\section*{Damped Jacobi in thermal multigrid: a wrong optimum and its repair}

The first attempt on this page is \textbf{wrong}. It finds that a Jacobi smoother for an anisotropic wiring layer works best without damping.

\subsection*{Model and conventions}

Treat the layer as a block with constant effective conductivities $k_i>0$ along its $d$ axes and fixed temperatures on all faces. Discretize $-\sum_i k_i\,\partial_i^2T=q$, with heat source density $q$, by central differences with spacings $\Delta x_i$ and $N$ intervals per axis ($N$ even, $N\ge4$). The system $AT=q$ has the diagonal $D=2\sum_i k_i/\Delta x_i^2$. Define
\begin{equation}
w_i=\frac{k_i/\Delta x_i^2}{\sum_j k_j/\Delta x_j^2},\qquad \sum_i w_i=1,\qquad m=\min_i w_i .
\end{equation}
Multigrid with full coarsening doubles every spacing. Its smoother here is the damped Jacobi sweep $T\leftarrow T+\omega D^{-1}(q-AT)$, with $\omega>0$.

Expand the iteration error in the modes $\prod_i\sin(j_i\theta_i)$, where $j_i$ is the node index, $\theta_i=\pi p_i/N$ and $p_i=1,\dots,N-1$. The negative second difference multiplies $\sin j\theta$ by $2(1-\cos\theta)$, so one sweep multiplies a mode by
\begin{equation}\label{eq:gain}
g=1-\omega\lambda,\qquad \lambda=\sum_i w_i(1-\cos\theta_i).
\end{equation}
For a set of modes whose $\lambda$ runs from $a>0$ to $b$, the largest $|g|$ is $\max(1-\omega a,\ \omega b-1)$. The first entry falls with $\omega$ and the second rises, so the optimum lies where they are equal:
\begin{equation}\label{eq:balance}
\omega=\frac{2}{a+b},\qquad \max|g|=\frac{b-a}{b+a}.
\end{equation}

\subsection*{The wrong attempt}

To damp the error as fast as possible, minimize the largest $|g|$ over all modes. The extremes occur with every $\theta_i=\pi/N$ and with every $\theta_i=\pi-\pi/N$:
\begin{equation}\label{eq:fault}
a=1-\cos\frac{\pi}{N},\qquad b=1+\cos\frac{\pi}{N}\qquad\text{(wrong set of modes)}.
\end{equation}
Equation~\eqref{eq:balance} then gives the parameter and the supposed smoothing factor
\begin{equation}\label{eq:wrong}
\omega=1,\qquad \mu=\cos\frac{\pi}{N}\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

A smoother has to damp oscillatory error by a factor that stays away from one as the mesh is refined. The factor in \eqref{eq:wrong} tends to one, and the conductivities have dropped out of it.

For a direct check, start from the mode with every $\theta_i=\pi-\pi/N$, a checkerboard under a smooth envelope. At $\omega=1$, equation~\eqref{eq:gain} gives $g=-\cos(\pi/N)$, so the checkerboard flips sign at each sweep and decays slowly. With $N=64$ it retains 89\,\% of its amplitude after 100 sweeps. The most oscillatory mode decays no faster than the smoothest one.

\subsection*{The faulty line}

The fault is \eqref{eq:fault}. That interval optimizes Jacobi as a stand-alone solver. In multigrid the smooth modes are the task of the coarse grid, and including them drags $a$ toward zero and $\omega$ up to one.

The coarse grid keeps the nodes with even index $2j$, where
\begin{equation}
\sin[2j(\pi-\theta)]=-\sin(2j\theta).
\end{equation}
A mode with some $\theta_i>\pi/2$ is therefore indistinguishable there from a smoother one, and a mode with some $\theta_i=\pi/2$ vanishes. These \emph{high modes} are the ones the smoother must remove.

\subsection*{The mended derivation}

To cover every $N$ at once, let the angles vary continuously in $[0,\pi]$ and define the smoothing factor as
\begin{equation}
\mu(\omega)=\max_{\max_i\theta_i\ge\pi/2}|1-\omega\lambda|.
\end{equation}
Each term of $\lambda$ is non-negative and increases with its angle. A high mode has at least one term of size $w_i$ or more, so $\lambda\ge m$. Equality holds with $\theta_i=\pi/2$ on the most weakly coupled axis and zero on the others. The maximum $\lambda=2$ occurs with every $\theta_i=\pi$. Putting $a=m$ and $b=2$ in \eqref{eq:balance} gives
\begin{equation}\label{eq:right}
\omega_*=\frac{2}{2+m},\qquad \mu_*=\frac{2-m}{2+m}.
\end{equation}
In the isotropic case, with equal $k_i/\Delta x_i^2$ on all axes, $m=1/d$ and $\mu_*=(2d-1)/(2d+1)$. By contrast, $\mu(1)=1$ for any weights.

On a finite grid, with $\varepsilon=1-\cos(\pi/N)$, the high modes run from $\lambda=m+(1-m)\varepsilon$ to $2-\varepsilon$. Their largest $|g|$, called $\rho$, is
\begin{equation}\label{eq:finite}
\rho(1)=\cos\frac{\pi}{N},\qquad \rho(\omega_*)=\mu_*-\omega_*(1-m)\varepsilon\le\mu_* .
\end{equation}

\subsection*{Size of the error in a wiring layer}

Take a three-dimensional model layer with assumed conductivities of 40\,W/(m\,K) along the lines, 8\,W/(m\,K) across them in the plane, and 3\,W/(m\,K) vertically. With spacings of 200, 200 and 100\,nm, the weights are 0.667, 0.133 and 0.200. The in-plane direction across the lines sets $m$, and \eqref{eq:right} gives $\omega_*=0.9375$ and $\mu_*=0.875$.

Reducing every high mode at least tenfold takes $n=\lceil\ln10/(-\ln\rho)\rceil$ sweeps, with $\rho$ from \eqref{eq:finite}:

\begin{center}
\begin{tabular}{rrrrr}
\hline
$N$ & $\rho(1)$ & $n$ (wrong) & $\rho(\omega_*)$ & $n$ (mended)\\
\hline
16 & 0.98079 & 119 & 0.8594 & 16\\
64 & 0.99880 & 1911 & 0.8740 & 18\\
256 & 0.99992 & 30579 & 0.8749 & 18\\
\hline
\end{tabular}
\end{center}

The wrong parameter exceeds $\omega_*$ by the fraction $m/2$, here 6.7\,\%, yet at $N=64$ it needs 106 times as many sweeps. Its count grows as $2N^2\ln10/\pi^2$ at large $N$, whereas the mended count does not exceed 18 for any $N$ in this model.

The largest $|g|$ is plotted against $\omega$ for this layer, with $m=0.133$ and $N=16$, over all modes and over the high modes alone, together with the bound $\mu(\omega)$ that holds for every $N$. Over all modes it has only a shallow minimum of 0.981 at $\omega=1$, the wrong optimum. Over the high modes it falls to about 0.86 near $\omega_*$ and then climbs steeply as the checkerboard takes over, so the whole gain is lost by $\omega=1$.

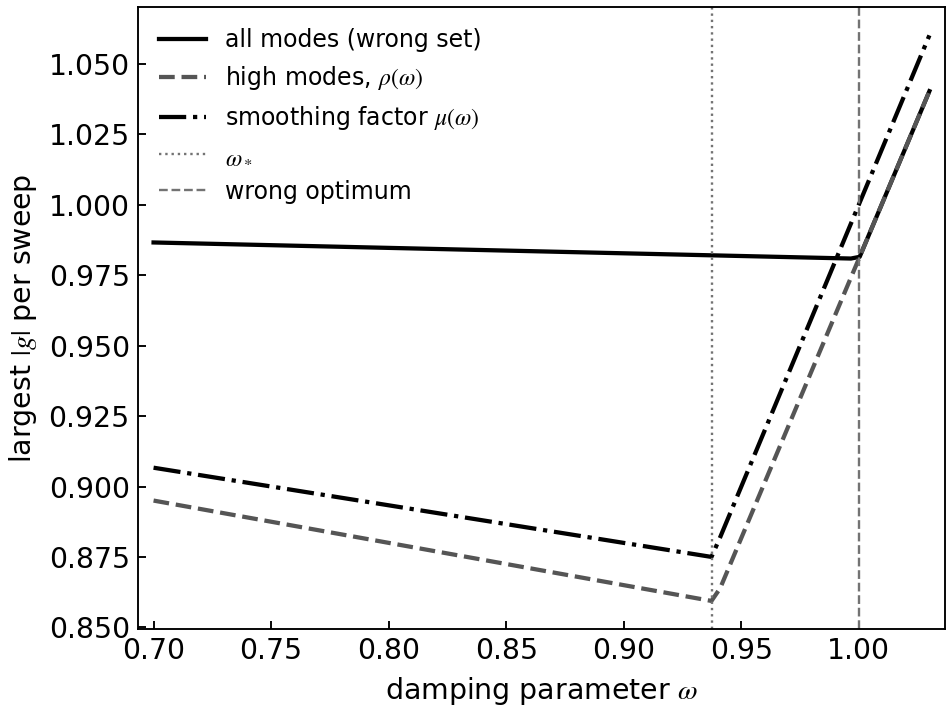

The corresponding bound for an isotropic three-dimensional grid is 7 sweeps. As $m\to0$ the bound grows as $\ln10/m$, so even the best $\omega$ leaves point Jacobi with full coarsening a slow smoother under strong anisotropy.